# Dose equality of plasma rise and afterglow

## Statement

A hydrogen plasma produces H atoms at a constant rate from $t=0$ to $t=t_{\text{on}}$ in a chamber that contains none at $t=0$. The atoms are lost with one first-order lifetime $\tau$, which has the same value with the plasma on and off. If the afterglow decays fully, the dose to a surface is

$$
D=\int_0^\infty \Gamma(t)\,dt=\Gamma_{\text{ss}}\,t_{\text{on}} ,
$$

where $\Gamma$ is the flux of H atoms onto the surface and $\Gamma_{\text{ss}}$ is the flux that an endless plasma would reach. Equivalently, the dose missing during the rise equals the dose delivered in the afterglow:

$$
\int_0^{t_{\text{on}}}\left[\Gamma_{\text{ss}}-\Gamma(t)\right]dt
=\int_{t_{\text{on}}}^{\infty}\Gamma(t)\,dt
=\Gamma_{\text{ss}}\,\tau\left(1-e^{-t_{\text{on}}/\tau}\right).
$$

The equality holds for every $\tau>0$. The dose itself can still depend on $\tau$: at a fixed production rate, gas temperature and pulse length, $\Gamma_{\text{ss}}$ is proportional to $\tau$, and so is $D$.

## The one-cell model

The smallest model has one well-mixed cell, one species and one loss channel. Its conventions and premises are:

- $n(t)$ is the density of H atoms, uniform in the chamber volume $V$.
- $G$ is the number of H atoms produced per volume and time. A dissociated H$_2$ molecule counts as two atoms.
- The dose counts impinging atoms per area, whether or not they react.
- The atoms have a Maxwellian velocity distribution at temperature $T$, so that $\Gamma=\bar v n/4$ with $\bar v=\sqrt{8k_{\text B}T/(\pi m)}$.
- Each impact on the metal wall, of area $A$, removes the atom with probability $\gamma$. The substrate is part of $A$ and has the same $\gamma$, which changes neither with time nor with dose.

The wall removes $\gamma A\bar v n/4$ atoms per time. Division by $V$ gives the balance

$$
\frac{dn}{dt}=G\,s(t)-\frac{n}{\tau},\qquad \tau=\frac{4V}{\gamma\bar v A},
$$

with $s=1$ during the pulse and $s=0$ afterwards. The steady state is $n_{\text{ss}}=G\tau$, and therefore

$$
\Gamma_{\text{ss}}=\frac{\bar v G\tau}{4}=\frac{GV}{\gamma A}.
$$

## Proof in closed form

With $n(0)=0$ the balance has the solution

$$
\Gamma(t)=\Gamma_{\text{ss}}
\begin{cases}
1-e^{-t/\tau}, & 0\le t\le t_{\text{on}},\\[2pt]
\left(1-e^{-t_{\text{on}}/\tau}\right)e^{-(t-t_{\text{on}})/\tau}, & t\ge t_{\text{on}}.
\end{cases}
$$

Integration of the two branches gives

$$
D_{\text{rise}}=\Gamma_{\text{ss}}\left[t_{\text{on}}-\tau\left(1-e^{-t_{\text{on}}/\tau}\right)\right],\qquad
D_{\text{after}}=\Gamma_{\text{ss}}\,\tau\left(1-e^{-t_{\text{on}}/\tau}\right).
$$

The exponential terms cancel in the sum, which leaves $D=\Gamma_{\text{ss}}t_{\text{on}}$.

The same result follows from counting atoms. The number of impacts of an atom, up to and including the one that removes it, has a geometric distribution with mean $1/\gamma$. The pulse produces $GVt_{\text{on}}$ atoms, and their impacts are spread over the area $A$. The dose is thus $GVt_{\text{on}}/(\gamma A)$, whatever the moment at which each atom was produced.

## How the dose is divided

With $x=t_{\text{on}}/\tau$, the afterglow carries the fraction

$$
\varphi(x)=\frac{D_{\text{after}}}{D}=\frac{1-e^{-x}}{x}=\int_0^1 e^{-xz}\,dz .
$$

The integral shows that $\varphi$ falls steadily from 1 at $x\to0$ to 0 at $x\to\infty$. A pulse much shorter than $\tau$ therefore delivers its dose mainly after the plasma is off, and a pulse much longer than $\tau$ mainly while it is on.

The two parts are equal when $x=2(1-e^{-x})$. Rearranged, this is $(x-2)e^{x-2}=-2e^{-2}$, whose nonzero solution is

$$
x_{1/2}=2+W_0\!\left(-2e^{-2}\right),
$$

with $W_0$ the principal branch of the Lambert function. Its value is 1.594.

## Numbers for a model chamber

The model chamber has $V/A$ = 5 cm and a gas temperature of 400 K. The loss probability $\gamma$ = 0.05 and the production rate $G$ = 1.0 × 10¹⁶ cm$^{-3}$ s$^{-1}$ are assumed. With an atomic mass of 1.008 amu, the formulas above give:

- mean speed $\bar v$ = 2900 m/s
- lifetime $\tau$ = 1.38 ms
- steady density $n_{\text{ss}}$ = 1.38 × 10¹³ cm$^{-3}$
- steady flux $\Gamma_{\text{ss}}$ = 10 nm$^{-2}$ ms$^{-1}$

Three pulse lengths then divide their doses as follows. Doses are in nm$^{-2}$.

| $t_{\text{on}}$ (ms) | $D_{\text{rise}}$ | $D_{\text{after}}$ | Sum | $\Gamma_{\text{ss}}t_{\text{on}}$ | $\varphi$ |
|---:|---:|---:|---:|---:|---:|
| 0.5 | 0.806 | 4.194 | 5.000 | 5.000 | 0.839 |
| 2 | 9.439 | 10.561 | 20.000 | 20.000 | 0.528 |
| 10 | 86.210 | 13.790 | 100.000 | 100.000 | 0.138 |

The division changes from row to row, while the sum equals $\Gamma_{\text{ss}}t_{\text{on}}$ in each. Rise and afterglow would contribute equally for a pulse of 2.20 ms.

How do rise and afterglow share the dose as the pulse gets longer? The plot shows both parts and their sum against $t_{\text{on}}$ for the model chamber, with $V/A$ = 5 cm, $T$ = 400 K, $\gamma$ = 0.05 and $G$ = 1.0 × 10¹⁶ cm$^{-3}$ s$^{-1}$ held fixed. The afterglow part levels off towards $\Gamma_{\text{ss}}\tau$ = 13.8 nm$^{-2}$ and is overtaken by the rise part at the marked pulse length, while the sum follows a straight line throughout.

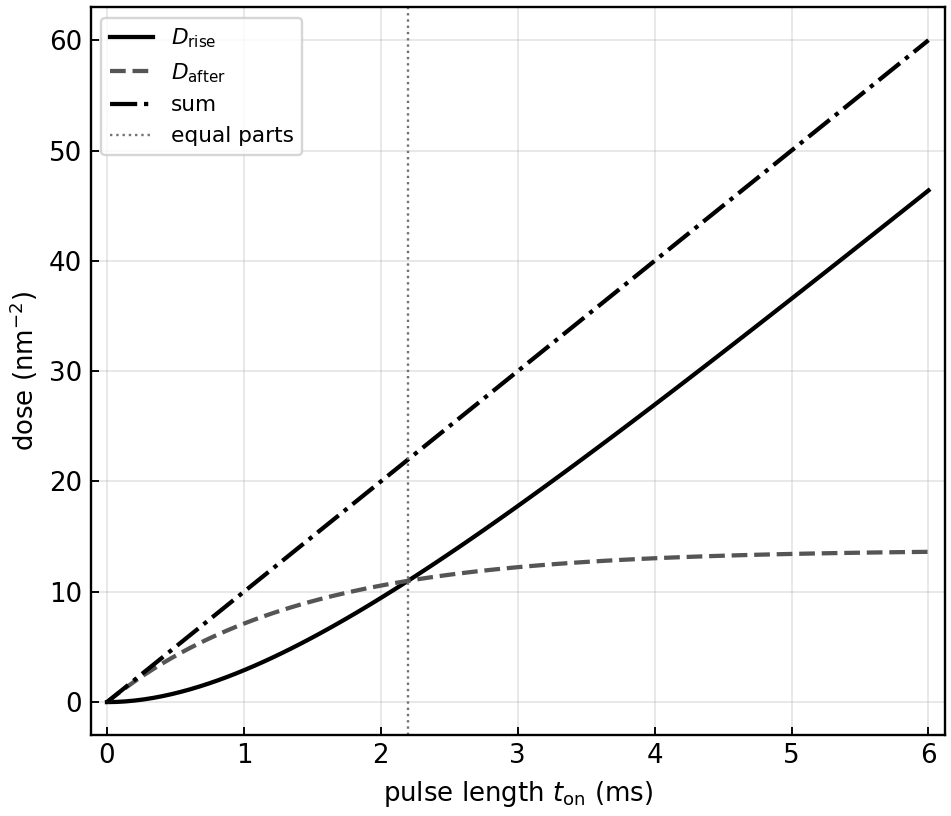

## Comparison with the general statement

### One lifetime, any starting density

Integrate the balance from $t_1$ to $t_2$ for an arbitrary production rate $G(t)$ and multiply by $\bar v\tau/4$:

$$
\int_{t_1}^{t_2}\Gamma\,dt=\frac{\bar v\tau}{4}\left[\int_{t_1}^{t_2}G(t)\,dt+n(t_1)-n(t_2)\right].
$$

For a constant production rate during $t_{\text{on}}$, the dose in the interval is $\Gamma_{\text{ss}}t_{\text{on}}$ if and only if $n(t_1)=n(t_2)$. A chamber that is empty at the start and after full decay meets this condition with both densities zero.

**Cut afterglow.** If a single pulse starts from an empty chamber and counting stops at a time $t_{\text{off}}$ after the plasma, the missing dose is

$$
\Gamma_{\text{ss}}\,\tau\left(1-e^{-t_{\text{on}}/\tau}\right)e^{-t_{\text{off}}/\tau}.
$$

For the pulse of 2 ms and $t_{\text{off}}$ = 3 ms, this is 6.01 % of $\Gamma_{\text{ss}}t_{\text{on}}$.

**Periodic pulses.** Let pulses of length $t_{\text{on}}$ be separated by pauses $t_{\text{off}}$, and let the density repeat from period to period. Each pulse then starts at

$$
\frac{n(0)}{n_{\text{ss}}}=\frac{\left(1-e^{-t_{\text{on}}/\tau}\right)e^{-t_{\text{off}}/\tau}}{1-e^{-(t_{\text{on}}+t_{\text{off}})/\tau}} .
$$

For the same two times this ratio is 0.0894. The densities at the start and end of a period are equal, so the dose per period is again $\Gamma_{\text{ss}}t_{\text{on}}$, although the afterglow never decays fully. Atoms left over from all preceding pulses replace the part of the afterglow that is cut off.

### Several cells and several lifetimes

Divide the chamber into cells with densities $\mathbf n=(n_1,n_2,\ldots)^{\mathsf T}$. Let production, exchange and loss obey

$$
\frac{d\mathbf n}{dt}=\mathbf g\,s(t)-K\mathbf n,\qquad \Gamma=\mathbf c^{\mathsf T}\mathbf n,
$$

with constant $\mathbf g$, $\mathbf c$ and $K$, where all eigenvalues of $K$ have positive real parts. Then $K$ is invertible and $\mathbf n$ decays to zero after the pulse. Integration from an empty start to $t\to\infty$ gives $0=\mathbf g\,t_{\text{on}}-K\int_0^\infty\mathbf n\,dt$, hence

$$
D=\mathbf c^{\mathsf T}K^{-1}\mathbf g\,t_{\text{on}}=\Gamma_{\text{ss}}\,t_{\text{on}} .
$$

The one-cell model is the case $K=1/\tau$. A single lifetime is thus sufficient for the equality, but not necessary.

Two equal cells show this explicitly. The plasma produces atoms at rate $G$ in cell 1, and the substrate lies in cell 2. Atoms pass from either cell to the other at rate $k$ and are lost from each at rate $2k$, so that

$$
K=k\begin{pmatrix}3&-1\\-1&3\end{pmatrix},\qquad
\mathbf g=\begin{pmatrix}G\\0\end{pmatrix},\qquad
K^{-1}\mathbf g=\frac{G}{8k}\begin{pmatrix}3\\1\end{pmatrix}.
$$

The eigenvalues $2k$ and $4k$ give two lifetimes. During the pulse the density in the substrate cell is

$$
n_2(t)=\frac{G}{k}\left(\frac18-\frac{e^{-2kt}}4+\frac{e^{-4kt}}8\right),
$$

and at a time $u$ after its end it is

$$
n_2=\frac{G}{k}\left[\frac{1-e^{-2kt_{\text{on}}}}4e^{-2ku}-\frac{1-e^{-4kt_{\text{on}}}}8e^{-4ku}\right].
$$

The integrals of the two expressions add up to $Gt_{\text{on}}/(8k)$, which is the steady density of cell 2 times $t_{\text{on}}$. For $kt_{\text{on}}=1$, the afterglow carries the fraction 0.619 of the dose in cell 2.

### Why the loss rate must stay the same

Let the lifetime be $\tau_{\text p}$ with the plasma on and $\tau_{\text a}$ in the afterglow, and let $\Gamma_{\text{ss}}$ belong to $\tau_{\text p}$. The rise integral then contains $\tau_{\text p}$ and the decay integral contains $\tau_{\text a}$, with the result

$$
D=\Gamma_{\text{ss}}\left[t_{\text{on}}+(\tau_{\text a}-\tau_{\text p})\left(1-e^{-t_{\text{on}}/\tau_{\text p}}\right)\right].
$$

For $t_{\text{on}}>0$ this equals $\Gamma_{\text{ss}}t_{\text{on}}$ if and only if $\tau_{\text a}=\tau_{\text p}$. If the wall loss probability in the model chamber is assumed to halve when the plasma goes off, then $\tau_{\text a}=2\tau_{\text p}$, and the pulse of 2 ms delivers 1.53 times $\Gamma_{\text{ss}}t_{\text{on}}$.